# How far can the wafer move out of focus before a g-line point image loses a fifth of its peak?

I am working through the focus budget of a model projection lens and want to derive the depth of focus instead of quoting it. The data are:

- vacuum wavelength $\lambda = 436$ nm (g-line)
- image-side numerical aperture $\mathrm{NA} = 0.28$
- image space filled with air, with an assumed refractive index $n = 1$
- a circular pupil, uniformly filled by the light from one tiny pinhole in the mask, with no aberrations

The lens is telecentric on the wafer side. Its focal surface is flat, and every field point sees the same pupil. By "intensity" I mean the squared magnitude of the scalar incident wave in air, without any reflection from the wafer.

Let $z$ be the distance of the wafer surface from the focal plane, positive away from the lens.

1. How does the intensity at the centre of the point image depend on $z$, in the paraxial limit?
2. At which $z$ does the edge of the pupil contribute a quarter wave of defocus, and what fraction of the peak is left there? Is that distance the full depth of focus or half of it?
3. Where does the central intensity first vanish?
4. How much defocus is allowed if I want to keep a fraction 0.9 of the peak?
5. My focus errors are a setting error of up to ±1.0 µm, a surface height variation of up to ±0.8 µm, and a wafer tilt that makes the surface drop by 1.0 µm from one edge of the field to the other. The tilt axis runs through the field centre, where the tilt adds no defocus. Does the worst case stay within the quarter-wave limit, and how large could the drop become?

---

## Answer

The quarter-wave distance is $z_q = n\lambda/(2\,\mathrm{NA}^2) = 2.78$ µm **on each side of focus**. At either end, $8/\pi^2 = 0.811$ of the peak remains. The derivation adds up the plane waves that leave the pupil.

### 1. The intensity along the axis

**Plane waves from the pupil.** Let $\rho$ be the radial pupil coordinate, with $\rho = 0$ at the centre and $\rho = 1$ at the edge. A pupil point at $\rho$ sends a plane wave towards the image at an angle $\theta$ to the axis, where $n\sin\theta = \mathrm{NA}\,\rho$. With the time factor $e^{-i\omega t}$, travel over a distance $z$ multiplies this wave by $e^{ik_z z}$, where

$$k_z = \frac{2\pi}{\lambda}\sqrt{n^2 - \mathrm{NA}^2\rho^2}.$$

At the image point in the focal plane all these waves are in phase, because the lens has no aberrations. On the line through that point parallel to $z$, the transverse phase factors stay equal to 1. Only $k_z z$ matters.

**Paraxial limit.** For $\mathrm{NA}^2 \ll n^2$, expand the root and keep the first term that depends on $\rho$:

$$k_z z \approx \frac{2\pi n z}{\lambda} - \frac{\pi\,\mathrm{NA}^2 z}{n\lambda}\,\rho^2 .$$

The first term is common to all waves and drops out of the intensity. The second is the defocus phase. Define

$$u = \frac{\pi\,\mathrm{NA}^2 z}{2n\lambda},$$

so that the defocus phase is $-2u\rho^2$. The quantity $u$ has no unit, since $z/\lambda$ is a ratio of lengths.

**Sum over the pupil.** A ring of the uniform pupil has a weight proportional to its area, $2\rho\,d\rho$ after normalisation. The amplitude relative to focus, apart from the common phase, is

$$\frac{U(0,z)}{U(0,0)} = \int_0^1 e^{-2iu\rho^2}\,2\rho\,d\rho .$$

Substitute $t = \rho^2$, $dt = 2\rho\,d\rho$:

$$\int_0^1 e^{-2iut}\,dt = \frac{1 - e^{-2iu}}{2iu} = e^{-iu}\,\frac{\sin u}{u}.$$

The squared magnitude is

$$\boxed{\frac{I(0,z)}{I(0,0)} = \left(\frac{\sin u}{u}\right)^2,\qquad u = \frac{\pi\,\mathrm{NA}^2 z}{2n\lambda}}$$

with the value 1 at $u = 0$ by continuity.

**The same result from geometry.** Rings of equal area contribute arrows of equal length, whose directions turn at a constant rate through a total angle $2u$. Laid end to end, for $u>0$ they form a circular arc of length 1 and radius $1/(2u)$. Its chord is $2\cdot\frac{1}{2u}|\sin u| = |\sin u|/u$, which is the magnitude of the sum.

### 2. The quarter-wave distance

The optical path difference between the centre and the edge of the pupil follows from the defocus phase at $\rho = 1$. Its magnitude $2u$ equals $2\pi W/\lambda$ for $z>0$, so

$$W = \frac{\mathrm{NA}^2 z}{2n},\qquad u = \frac{\pi W}{\lambda}.$$

Setting $W = \lambda/4$ gives

$$z_q = \frac{n\lambda}{2\,\mathrm{NA}^2} = \frac{1\times 436\ \text{nm}}{2\times(0.28)^2} = 2.78\ \text{µm}.$$

At this distance $u = \pi/4$, and

$$\frac{I(0,z_q)}{I(0,0)} = \left(\frac{\sin(\pi/4)}{\pi/4}\right)^2 = \frac{8}{\pi^2} = 0.811.$$

The formula is even in $z$, so $-z_q$ gives the same fraction. The full range is therefore

$$2z_q = \frac{n\lambda}{\mathrm{NA}^2} = 5.56\ \text{µm}.$$

**Is everything inside this range at least as bright?** Yes. The derivative is

$$\frac{d}{du}\frac{\sin u}{u} = \frac{u\cos u - \sin u}{u^2}.$$

The numerator is zero at $u=0$, and its own derivative is $-u\sin u$, which is negative for $0<u<\pi$. Hence $\sin u/u$ falls steadily from 1 to 0 on that interval. Beyond it, the intensity ratio is at most $1/u^2 < 1/\pi^2$, which is below $8/\pi^2$. The condition "at least $8/\pi^2$ of the peak" thus selects the single interval $-z_q \le z \le z_q$.

**A check by series.** For small $u$,

$$\left(\frac{\sin u}{u}\right)^2 = 1 - \frac{u^2}{3} + \frac{2u^4}{45} - \dots$$

At $u = \pi/4$ the three terms shown add up to 0.8113, against 0.8106 from the closed form.

### 3. The first dark point on the axis

The first zero of $\sin u/u$ lies at $u = \pi$. Since $u$ is proportional to $z$ and equals $\pi/4$ at $z_q$,

$$z_0 = 4z_q = \frac{2n\lambda}{\mathrm{NA}^2} = 11.1\ \text{µm}.$$

Here $W = \lambda$. The arrows turn through a full circle, and their sum closes on itself.

The central intensity has a rounded top at focus and falls equally on both sides, reaching zero at $z = \pm$11.1 µm. The plot shows the paraxial ratio $I(0,z)/I(0,0)$ against $z$ for $\lambda = 436$ nm, $\mathrm{NA} = 0.28$ and $n = 1$. Between the two marked quarter-wave distances $\pm z_q$, the curve stays above the level $8/\pi^2$.

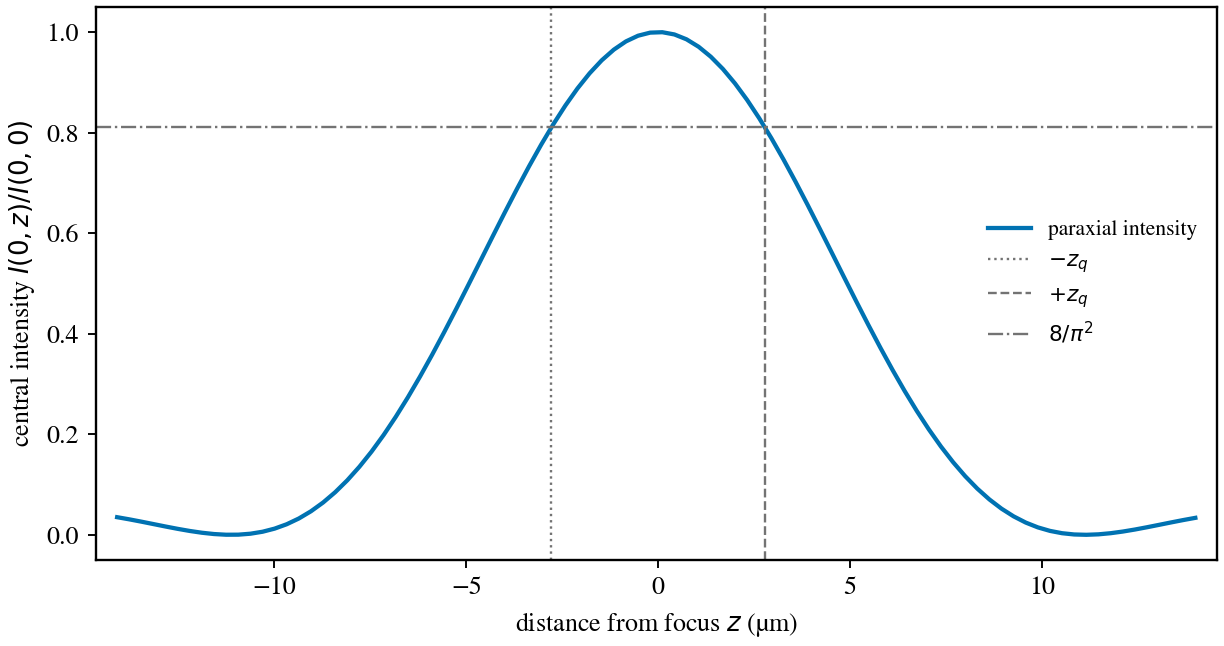

### 4. Keeping a larger fraction of the peak

The condition is

$$\left(\frac{\sin u}{u}\right)^2 = 0.9.$$

This fraction exceeds $1/\pi^2$, so by the argument in part 2 there is one positive solution, and it lies below $\pi$. Solving numerically gives $u = 0.559$. Inverting the definition of $u$,

$$z = \frac{2n\lambda u}{\pi\,\mathrm{NA}^2} = \frac{2\times 1\times 436\ \text{nm}\times 0.559}{\pi\times(0.28)^2} = 1.98\ \text{µm}.$$

The wafer surface must therefore stay within ±1.98 µm of focus.

### 5. Your focus budget

The tilt axis passes through the field centre, so each field edge is displaced by half of the total drop. In the worst case all three errors have the same sign at one edge:

$$z_w = 1.0\ \text{µm} + 0.8\ \text{µm} + \tfrac12\times 1.0\ \text{µm} = 2.30\ \text{µm}.$$

This is smaller than $z_q = 2.78$ µm, so **the budget closes**. The corresponding phase parameter and central intensity are

$$u_w = \frac{\pi}{4}\,\frac{z_w}{z_q} = 0.650,\qquad \left(\frac{\sin u_w}{u_w}\right)^2 = 0.867.$$

Because the intensity falls steadily with $|z|$ in this range, every other combination of your errors leaves at least this fraction.

For the largest permitted drop $D$, set the worst case equal to the quarter-wave distance:

$$D = 2\left(z_q - 1.0\ \text{µm} - 0.8\ \text{µm}\right) = 1.96\ \text{µm}.$$

### What the paraxial step changes here

The next term in the expansion of $k_z z$ is

$$-\frac{2\pi z}{\lambda}\,\frac{\mathrm{NA}^4\rho^4}{8n^3}.$$

At $z = z_q$ and the pupil edge, its magnitude is $\pi\,\mathrm{NA}^2/(8n^2) = 0.0308$ rad, compared with the retained defocus phase of $\pi/2$ rad.

You can also keep the whole square root, with the same uniform weight in $\rho^2$, and integrate numerically at the same $z_q$. The central intensity is then 0.803 of the peak, instead of the paraxial 0.811. The edge path difference becomes

$$z_q\left(n - \sqrt{n^2-\mathrm{NA}^2}\right) = 0.2551\,\lambda,$$

slightly more than the quarter wave used to define $z_q$.

### Results in one place

These are the paraxial values for positive $z$; negative $z$ gives the same intensities.

| Plane | $z$ (µm) | $u$ | Fraction of peak |
|---|---:|---:|---:|
| Focus | 0 | 0 | 1 |
| Chosen brightness limit | 1.98 | 0.559 | 0.9 |
| Worst case of your budget | 2.30 | 0.650 | 0.867 |
| Quarter-wave limit | 2.78 | 0.785 | 0.811 |
| First axial zero | 11.1 | 3.14 | 0 |